# The 2PI effective action and the Goldstone defect of the Hartree truncation

## Model and conventions

Each site $n$ of a simple cubic lattice carries a real $N$-component displacement $s_n$. The lattice spacing, the nearest-neighbour spring constant and $k_B$ are set to 1. The classical Boltzmann weight is $e^{-S}$, with $S=H/T$ and

$$H=\frac12\sum_{\langle nn'\rangle}(s_n-s_{n'})^2+\sum_n\Big[\frac r2 s_n^2+\frac{\lambda}{24N}(s_n^2)^2\Big].$$

The parameters $r<0$ and $\lambda>0$ do not depend on $T$, and $u=\lambda/(6N)$. The displacive regime is $|r|\ll1$. The measure $Ds$ contains $ds/\sqrt{2\pi}$ for each variable. Tr runs over sites and components, and tr over components. Phases are uniform states of the infinite lattice at $T>0$.

## Problem 1. The double Legendre transform

Introduce a source $j$ and a symmetric source $K$ through

$$e^{W}=\int Ds\,\exp\big(-S+j\cdot s+\tfrac12 s\cdot Ks\big).$$

Let $\phi$ and $G$ be the mean and covariance of the normalised weight $p$, and define

$$\Gamma[\phi,G]=j\cdot\phi+\tfrac12\mathrm{Tr}\,K(G+\phi\phi^{\mathsf T})-W.$$

Show that $\Gamma$ is stationary at zero sources, and find an upper bound on it.

**Solution.** Since $dW=\phi\cdot dj+\frac12\mathrm{Tr}\,(G+\phi\phi^{\mathsf T})\,dK$,

$$d\Gamma=(j+K\phi)\cdot d\phi+\tfrac12\mathrm{Tr}\,K\,dG.$$

This vanishes at $j=K=0$, where $\Gamma=-\ln Z$ and $Z$ is the partition function.

For any distribution $q$ with the same mean and covariance, $\langle\ln p\rangle_q=\Gamma-\langle S\rangle_q$. Gibbs' inequality then gives

$$\langle S+\ln q\rangle_q=\Gamma+\langle\ln(q/p)\rangle_q\ge\Gamma. \tag{1}$$

The same inequality, applied to the source-free weight, gives $\langle S+\ln q\rangle_q\ge-\ln Z$.

## Problem 2. Dyson equation and Hartree truncation

With $G_0^{-1}=S''[\phi]$, define $\Gamma_2$ by

$$\Gamma=S[\phi]+\tfrac12\mathrm{Tr}\ln G^{-1}+\tfrac12\mathrm{Tr}\,(G_0^{-1}G-1)+\Gamma_2. \tag{2}$$

Find the stationarity condition for $G$, and evaluate the bound (1) for a Gaussian $q$.

**Solution.** Using $d\,\mathrm{Tr}\ln G^{-1}=-\mathrm{Tr}\,G^{-1}dG$, the condition $\partial\Gamma/\partial G=0$ becomes the Dyson equation

$$G^{-1}=G_0^{-1}+2\,\frac{\partial\Gamma_2}{\partial G}. \tag{3}$$

By the Cornwall–Jackiw–Tomboulis theorem, the diagrammatic expansion of $\Gamma_2$ consists of the two-particle irreducible (2PI) vacuum graphs: those with lines $G$ that stay connected when any two lines are cut.

A Gaussian has $\langle\ln q\rangle_q=\frac12\mathrm{Tr}\ln G^{-1}-\frac12\mathrm{Tr}\,1$. Expand $S$ in $\eta=s-\phi$. Odd orders average to zero, and the second order gives $\frac12\mathrm{Tr}\,G_0^{-1}G$. The fourth order is $(u/4T)\sum_n(\eta_n^2)^2$. Wick's theorem turns the bound into (2) with $\Gamma_2$ replaced by

$$\Gamma_2^{\rm H}=\frac{u}{4T}\sum_n\big[(\mathrm{tr}\,G_{nn})^2+2\,\mathrm{tr}\,(G_{nn}^2)\big]. \tag{4}$$

This replacement is the Hartree truncation. It bounds the free energy from above, so we select its lowest minimum as the Hartree state.

## Problem 3. The gap equations

Take $\phi$ uniform and $G$ diagonal in the components, with one longitudinal mode $\sigma$ and $N-1$ equal transverse modes $\pi$. Find the free energy per site and its stationarity conditions.

**Solution.** The derivative of (4) is local and uniform, so (3) gives

$$G_a(k)=\frac{T}{\epsilon_k+M_a^2},\qquad \epsilon_k=2\sum_{\mu=1}^3(1-\cos k_\mu),$$

with $M_a\ge0$. Write $\int_k$ for the Brillouin-zone average and define

$$L(M)=\int_k\ln(\epsilon_k+M^2),\qquad J(M)=\frac{dL}{dM^2}=\int_k\frac1{\epsilon_k+M^2},\qquad I_a=TJ(M_a).$$

The function $J$ decreases strictly from Watson's integral $J_0=J(0)$, which equals 0.2527. The masses in $G_0^{-1}$ are $m_\sigma^2=r+3u\phi^2$ and $m_\pi^2=r+u\phi^2$. Up to a function of $T$, the free energy $T\Gamma$ per site is

$$f=\frac r2\phi^2+\frac u4\phi^4+\frac12\sum_a\big[TL(M_a)+(m_a^2-M_a^2)I_a\big]+\frac u4\Big[\Big(\sum_aI_a\Big)^2+2\sum_aI_a^2\Big], \tag{5}$$

where $a$ runs over all $N$ components. Varying the masses and $\phi$ gives

$$M_\sigma^2=r+3u\phi^2+u\,[3I_\sigma+(N-1)I_\pi], \tag{6}$$

$$M_\pi^2=r+u\phi^2+u\,[I_\sigma+(N+1)I_\pi], \tag{7}$$

$$\frac{\partial f}{\partial\phi}=\phi\,\big\{r+u\phi^2+u\,[3I_\sigma+(N-1)I_\pi]\big\}=0. \tag{8}$$

## Problem 4. The Goldstone defect

For finite $N\ge2$, show that every Hartree solution with $\phi\ne0$ violates Goldstone's theorem.

**Solution.** Add a field term $-h\cdot\sum_ns_n$ to $H$. By $O(N)$ symmetry $\phi$ points along $h$, so the transverse susceptibility is $|\phi|/|h|$. In the untruncated theory it equals $G_\pi(k=0)/T$. It diverges as $h\to0$ in the ordered phase, which requires $M_\pi=0$.

In the truncation, $\phi\ne0$ makes the braces in (8) vanish. Subtracting them from (6) and (7) leaves

$$M_\sigma^2=\frac{\lambda}{3N}\phi^2,\qquad \boxed{M_\pi^2=\frac{\lambda}{3N}\,(I_\pi-I_\sigma)}. \tag{9}$$

The second equation says that $M_\pi$ is a zero of $M^2-2uT[J(M)-J(M_\sigma)]$. This function increases strictly with $M$, is negative at $M=0$ and is positive at $M=M_\sigma$. Hence

$$0<M_\pi<M_\sigma,\qquad M_\pi^2<\frac{\lambda TJ_0}{3N}. \tag{10}$$

The positive transverse mass is the Goldstone defect.

## Problem 5. Infinite N

Take $N\to\infty$ at fixed $r$, $\lambda$, $T$ and $\rho=\phi^2/N$. Compare the result with the spherical model.

**Solution.** By (10), $M_\pi^2$ in the ordered phase vanishes at least as fast as $1/N$. Because $I_a\le TJ_0$, the terms $uI_\sigma$ and $uI_\pi$ drop out, while $uNI_\pi$ survives. With $\rho_0=6|r|/\lambda$, equations (7) and (8) become

$$\rho+TJ(M_\pi)=\rho_0+\frac{6M_\pi^2}{\lambda},\qquad \rho M_\pi^2=0.$$

The spherical model is a Gaussian lattice field whose mean square is held at $\rho_0$ by a multiplier $M^2$. Its equations are $\rho+TJ(M)=\rho_0$ and $\rho M^2=0$. The two sets coincide in the ordered phase for every $\lambda$, and in the disordered phase for $\lambda\to\infty$ at fixed $\rho_0$. The order parameter obeys

$$\rho=\rho_0-TJ_0$$

and vanishes continuously at $T=\rho_0/J_0$.

## Problem 6. The displacive transition at N = 1

Locate the Hartree transition for $N=1$ in the limit $r\to0^-$.

**Solution.** There is no transverse mode, so (7) is absent. With $M=M_\sigma$, equations (6) and (8) give two branches:

$$\phi=0:\quad M^2=r+\tfrac12\lambda TJ(M),$$

$$\phi\ne0:\quad M^2=\tfrac13\lambda\phi^2=-2r-\lambda TJ(M).$$

Both reach $M=0$ at $T_0=2|r|/(\lambda J_0)$.

For small $M$, write $J_0-J=M^2\int_k[\epsilon_k(\epsilon_k+M^2)]^{-1}$. Replacing $\epsilon_k$ by $k^2$ and extending the integral to all $k$ changes it by a bounded amount. Therefore

$$J=J_0-\frac{M}{4\pi}+O(M^2),\qquad L=L(0)+J_0M^2-\frac{M^3}{6\pi}+O(M^4).$$

On the ordered branch $M\propto|\phi|$, so the linear term makes $T=(2|r|-M^2)/(\lambda J)$ initially *rise* above $T_0$ as $|\phi|$ grows. To find the stable state, introduce

$$M_*=\frac{\lambda T_0}{4\pi}=\frac{|r|}{2\pi J_0},\qquad x=\frac M{M_*},\qquad y=\frac{\lambda\phi^2}{M_*^2},\qquad \theta=\frac{|r|}{M_*^2}\Big(\frac T{T_0}-1\Big).$$

Then $r+\frac12\lambda TJ_0=M_*^2\theta$. At fixed $x$, $y$ and $\theta$, both $M$ and $T/T_0-1$ are $O(|r|)$. Up to a function of $T$, (5) becomes $f=(M_*^4/\lambda)[g+O(|r|)]$, where

$$g=\frac\theta2(y-x)+\frac{y^2}{24}-\frac{xy}4+\frac{x^2}8+\frac{x^3}6.$$

For $\theta>0$ the edge $x=0$ holds no minimum, since $\partial g/\partial x<0$ there.

**Disordered minimum.** At $y=0$, the condition $\partial g/\partial x=0$ gives $\theta=x^2+x/2$. This is a minimum because $\partial g/\partial y=x^2/2>0$ and $\partial^2g/\partial x^2>0$. Thus

$$x_d=\frac{\sqrt{1+16\theta}-1}{4},\qquad g_d=-\frac{x_d^3}3-\frac{x_d^2}8.$$

**Ordered minimum.** Setting both derivatives to zero gives $y=3x^2$ and $\theta=(x-x^2)/2$. The Hessian determinant is $(x-\frac12)/12$, so the upper root is the minimum. It exists for $\theta<1/8$:

$$x_o=\frac{1+\sqrt{1-8\theta}}2,\qquad g_o=-\frac{3x_o^4}8+\frac{5x_o^3}{12}-\frac{x_o^2}8.$$

**Crossing.** The difference $\Delta=g_o-g_d$ is $-1/12$ at $\theta=0$ and has the positive value 0.00363 at $\theta=1/8$. By stationarity,

$$\frac{d\Delta}{d\theta}=\tfrac12\,(3x_o^2-x_o+x_d)>0.$$

There is therefore one crossing. Solving $\Delta=0$ numerically gives $\theta_c$ = 0.114, where $x_o$ = 0.649 and $x_d$ = 0.170. The order parameter jumps there.

The crossing of the two minima is seen by minimising $g$ over $x$ at fixed $y$ and plotting $g-g_d$ against the scaled displacement $\sqrt y$, here for three values of $\theta$. At $\theta=1/10$ the ordered minimum is the lower one, and at $\theta=1/8$ it has flattened into an inflection point. In between, at $\theta_c$ = 0.114, the minima at $\sqrt y=0$ and $\sqrt y$ = 1.12 are equally deep and separated by a barrier, so the Hartree transition is of first order.

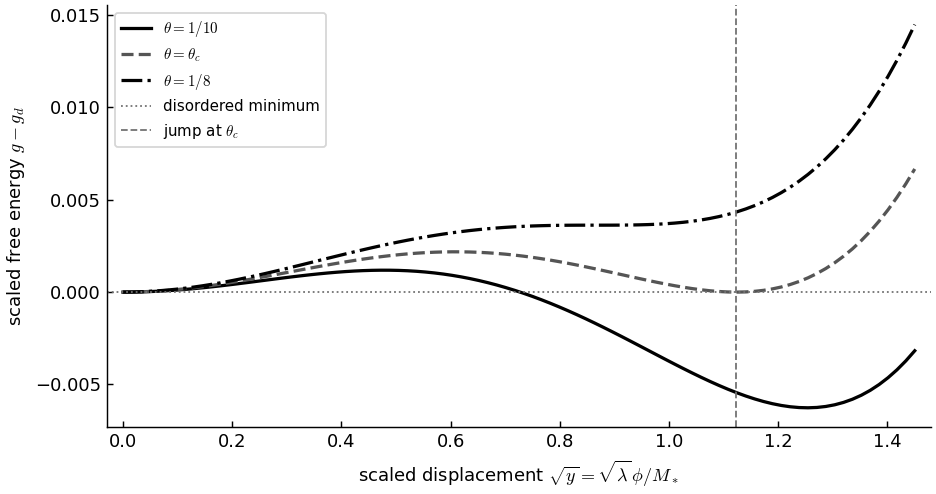

## Problem 7. The size of the jump, and why it is spurious

Evaluate the transition for a model crystal with $N=1$ and the assumed parameters $r$ = −0.05 and $\lambda$ = 0.3. Decide whether the untruncated model can have such a transition.

**Solution.** The displacement at zero temperature is $\phi_0=\sqrt{6|r|/\lambda}$. To leading order in $|r|$, Problem 6 gives the transition temperature and the jump $\phi_c$:

$$\frac{T_c-T_0}{T_0}=\frac{\theta_c|r|}{(2\pi J_0)^2},\qquad \frac{\phi_c}{\phi_0}=\frac{x_o}{2\pi J_0}\sqrt{\frac{|r|}2}.$$

In a field, $\partial f/\partial\phi=h$. At $\phi=0$ the braces in (8) equal $M^2$, so the susceptibility just above $T_c$ is $\chi_c=(x_dM_*)^{-2}$. These formulas give the following values for the model, in lattice units.

| Quantity | Hartree value |
|---|---|
| Lower limit of the disordered branch, $T_0$ | 1.32 |
| Transition, $(T_c-T_0)/T_0$ | 0.00226 |
| Upper limit of the ordered branch ($\theta=1/8$), $(T-T_0)/T_0$ | 0.00248 |
| Jump, $\phi_c/\phi_0$ | 0.0646 |
| Susceptibility, $\chi_c$ | 3.49 × 10⁴ |

The truncation thus predicts a jump together with a finite susceptibility.

The Griffiths–Hurst–Sherman inequality holds for a one-component field with ferromagnetic pair couplings and an even on-site potential whose derivative is convex for $s>0$. Our $H$ meets these conditions, so the true $\phi(h)$ is concave for $h>0$. Let $F(T,h)$ be the true free energy per site, which is continuous in $T$ and concave in $h$, with $\phi=-\partial F/\partial h$.

Suppose that $\phi$ jumped from $\phi_c$ to zero at some $T_c$, with the zero-field susceptibility bounded by $\bar\chi$ just above it. Above $T_c$, concavity of $\phi(h)$ gives $\phi(h)\le\bar\chi h$. Below $T_c$, concavity of $F$ gives $\phi(h)\ge\phi(0^+)$. Integrate both inequalities over $h$ and let $T\to T_c$ from the respective side:

$$\phi_c\,h\le F(T_c,0)-F(T_c,h)\le\tfrac12\bar\chi h^2\qquad\text{for every }h>0.$$

Dividing by $h$ and taking $h\to0$ forces $\phi_c=0$. The untruncated model cannot combine a jump with a bounded susceptibility, so the first-order transition in the table is an artefact of the Hartree truncation.